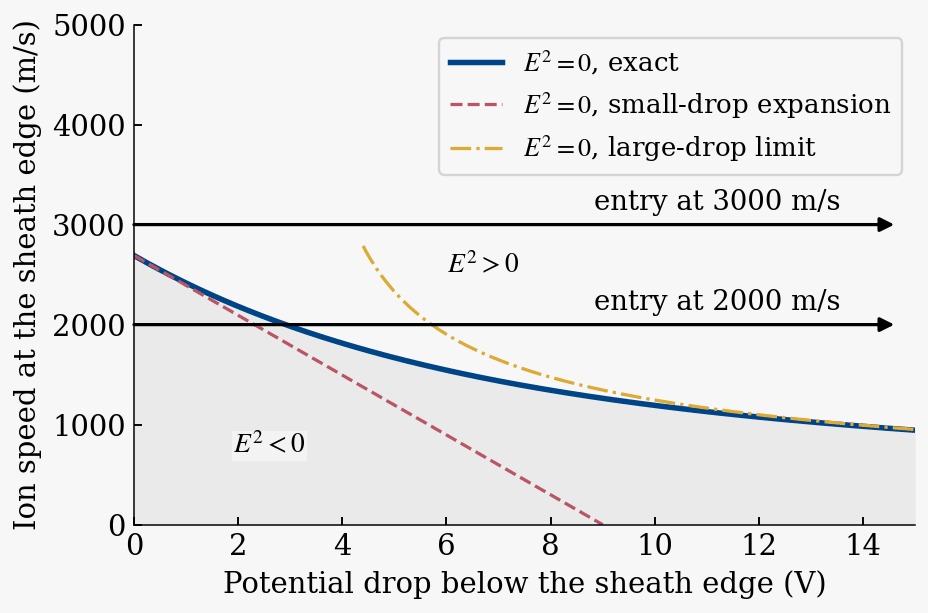

**Problem.** Cold argon ions ($M=6.634\times10^{-26}$ kg) enter a collisionless sheath whose edge is field-free. The electrons follow a Boltzmann distribution at temperature $T_e$. The map shows the sign of $E^2$ obtained by integrating Poisson's equation from the edge. Why can't a steady sheath exist for entry at 2000 m/s, although that arrow ends in the white region? Find the lowest entry speed that works.

**Solution.** Follow the 2000 m/s arrow from its tail. It starts in grey: just inside the edge, the accelerating ions thin out faster than the electrons are repelled. The net charge is negative, and $E^2$ would be too. The potential is continuous, so it must pass through every small drop before reaching a large one. The white stretch further right is therefore unreachable.

An allowed arrow must be white from the start. Since the blue boundary falls to the right, its left end sets the minimum speed.

To calculate that speed, use the dashed line,

$$u=\sqrt{\frac{T_e}{M}}\left(1-\frac{e\Phi}{3T_e}\right),$$

where $\Phi$ is the drop. It reaches zero at $\Phi=3T_e/e$. One third of the voltage at its foot gives $T_e=3.0$ eV, so

$$u_{\min}=\sqrt{\frac{3.0\times1.602\times10^{-19}\ \mathrm{J}}{6.634\times10^{-26}\ \mathrm{kg}}}\approx2.7\times10^3\ \mathrm{m/s}.$$

Check this against the blue curve's left end.